Back stress and unmixing in a two-phase solder joint: a two-cell model

Claim

A pressure gradient can cancel the net volume flow in a joint held at fixed volume. It cancels the separate flows of two mobile phases only if both have the same wind force per atomic volume. Otherwise the phases exchange places, volume for volume.

Model

A Sn-Bi microbump sits between stiff Cu pillars. Phase A stands for the tin-rich phase, phase B for the bismuth-rich one.

Premises:
• Each phase is a single incompressible component with atomic volume Ωᵢ and mobility Mᵢ > 0 (drift velocity per force on an atom).
• Pillars and side walls are rigid and let no atoms through.
• The bump is two full cells, left (L) and right (R), each of length d. They share one face.
• Both phases in a cell feel the same pressure P, positive in compression. Between the cells, g = (P_R − P_L)/d.
• The wind force on an atom is Fᵢ, positive to the right. Pressure adds −Ωᵢg. Forces from composition gradients and interface energy are left out.
• A phase crosses the face in proportion to its volume fraction pᵢ in the cell it leaves.

Two cells are the minimum, since one cell has no inner face. Two phases are also the minimum: a single phase stops at g = F/Ω.

Fluxes at the face

Let qᵢ be the volume of phase i crossing unit area per unit time, positive to the right:

q_A = p_A M_A (F_A − Ω_A g)
q_B = p_B M_B (F_B − Ω_B g)

Both cells stay full, so q_A + q_B = 0. This fixes the gradient:

g = (p_A M_A F_A + p_B M_B F_B)/(p_A M_A Ω_A + p_B M_B Ω_B)

Inserting g in q_B, the terms in p_B M_B F_B Ω_B cancel:

q_B = p_A p_B M_A M_B (F_B Ω_A − F_A Ω_B)/(p_A M_A Ω_A + p_B M_B Ω_B)

This is a volume flux. The atom flux of B is q_B/Ω_B, and that of A is −q_B/Ω_A.

With both phases present and mobile, q_B = 0 if and only if F_A/Ω_A = F_B/Ω_B.

Why pressure fails

Define fᵢ = Fᵢ/Ωᵢ, the gradient that would stop phase i. Stopping both phases needs g = f_A and g = f_B: two conditions on one unknown.

The power balance says the same. Per unit volume, pressure contributes −g(q_A + q_B) = 0, because equal volumes are exchanged. The wind contributes

q_A f_A + q_B f_B = q_B (f_B − f_A),

which is positive whenever f_A ≠ f_B and both phases can cross.

Closed solution for equal amounts

Take f_B > f_A. The gradient g is a weighted mean of f_A and f_B with positive weights, so f_A < g < f_B. Hence B moves right and A moves left. The fractions that count are

b = volume fraction of B in the left cell = p_B
a = volume fraction of A in the right cell = p_A

Volume balance gives d·db/dt = −q_B and d·da/dt = q_A = −q_B, so a − b stays constant.

Start with both cells half A, half B. Then a = b = x at all times. With mᵢ = MᵢΩᵢ,

q_B = w x, w = m_A m_B (f_B − f_A)/(m_A + m_B)
x(t) = ½ exp(−t/τ), τ = d/w

The difference in B fraction between right and left is 1 − 2x = 1 − exp(−t/τ). It grows towards complete separation. The fraction x cancels from g, so the pressure difference stays constant while the phases unmix. The flux fades because x runs out.

Numbers

Given: T = 400 K and d = 10 μm. The material parameters are assumed, so the results belong to the model:

Ω_A = 25 Å³, Ω_B = 35 Å³
F_A = 200 eV/m, F_B = 600 eV/m
D_A = 10⁻¹⁴ m²/s, D_B = 4 × 10⁻¹⁴ m²/s

The diffusivities Dᵢ set the mobilities by the Einstein relation Mᵢ = Dᵢ/(k_B T).

Stopping gradient of A: f_A = 1.28 MPa/μm
Stopping gradient of B: f_B = 2.75 MPa/μm
Actual gradient: g = 2.52 MPa/μm
Pressure difference: P_R − P_L = 25.2 MPa
Exchange velocity: w = 0.0563 nm/s
Time constant: τ = 1.78 × 10⁵ s

The gradient lies between the two stopping values: too steep for A, too shallow for B. At t = 2 × 10⁵ s the left cell still holds a B fraction x = 0.162, and the right cell has reached 0.838. The difference in B fraction reaches 9/10 at t = τ ln 10 = 4.09 × 10⁵ s.

At g = 0 the same force law would send both phases right. The back stress reverses A and cuts the flux of B to 8.08 % of its value at g = 0. It does not bring that flux to zero.

The net volume flow vanishes at one gradient, the separate flows of A and B at two others. The plot shows all three against an imposed g, with p_A = p_B = ½, T = 400 K, F_A = 200 eV/m and F_B = 600 eV/m held fixed. At the marked gradient q_A and q_B are equal and opposite, and neither is zero.

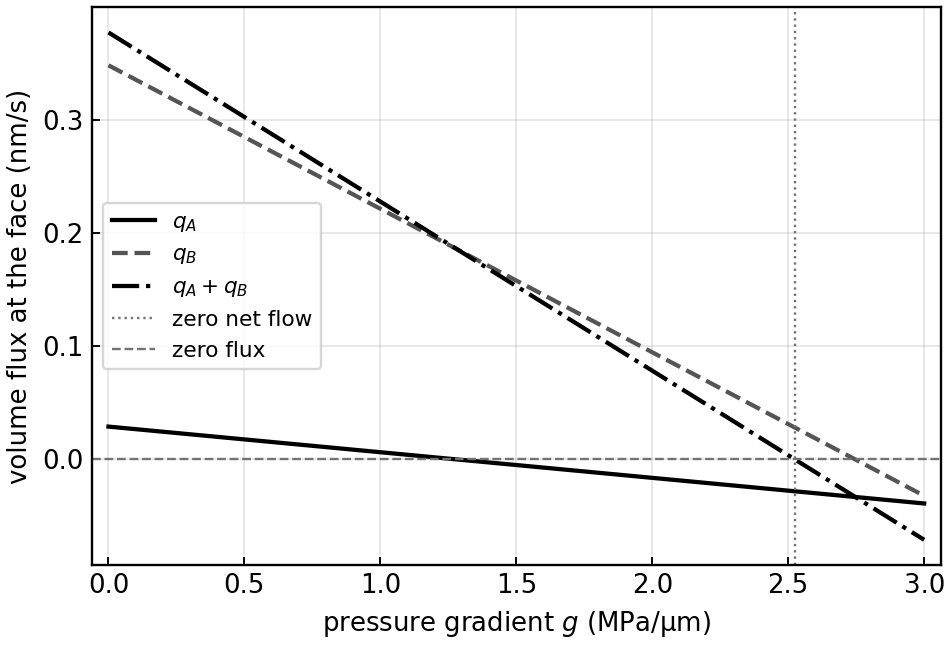

Comparison with the general statement

At t = 0, p_A = p_B = ½, and the general formula gives q_B = w/2, exactly the two-cell value. Later, p_A = p_B = x gives q_B = w x. These two fractions belong to opposite cells and need not add up to 1; the derivation of q_B never used such a sum.

Now change F_B alone and compare the initial fluxes:

1. F_B = 600 eV/m: g = 2.52 MPa/μm, q_B = 0.0281 nm/s. B goes right.
2. F_B = F_A Ω_B/Ω_A = 280 eV/m: g = 1.28 MPa/μm, q_B = 0. Back stress stops both phases.
3. F_B = F_A = 200 eV/m: g = 0.971 MPa/μm, q_B = −0.00703 nm/s. B goes left.

Case 3 shows that equal forces per atom do not prevent unmixing. B has the larger atomic volume here, so pressure pushes harder on each B atom. Equality is needed in force per volume.

Unequal amounts

Let both cells start with B fraction b₀ < ½, again with f_B > f_A. Then a₀ = 1 − b₀ and a = b + 1 − 2b₀. The balance for b is

db/dt = −(1/d) a b m_A m_B (f_B − f_A)/(a m_A + b m_B)

Since (a m_A + b m_B)/(ab) = m_A/b + m_B/a and da = db, integration gives

m_A ln(b₀/b) + m_B ln(a₀/a) = m_A m_B (f_B − f_A) t/d

As t → ∞, b → 0 and a → 1 − 2b₀. The left cell becomes pure A. The right cell holds all of B and the remaining A. At every finite time b > 0, and the exchange continues.

Example: with b₀ = 0.3, the left cell falls to b = 0.03 after t = 1.35 × 10⁵ s in the same model.

Result

For f_A ≠ f_B, back stress enforces zero net volume flow but leaves the exchange running. In the two-cell bump the exchange ends as the phase leaving one of the cells is exhausted. For f_A = f_B, the single gradient g = f_A = f_B stops both phases at any composition.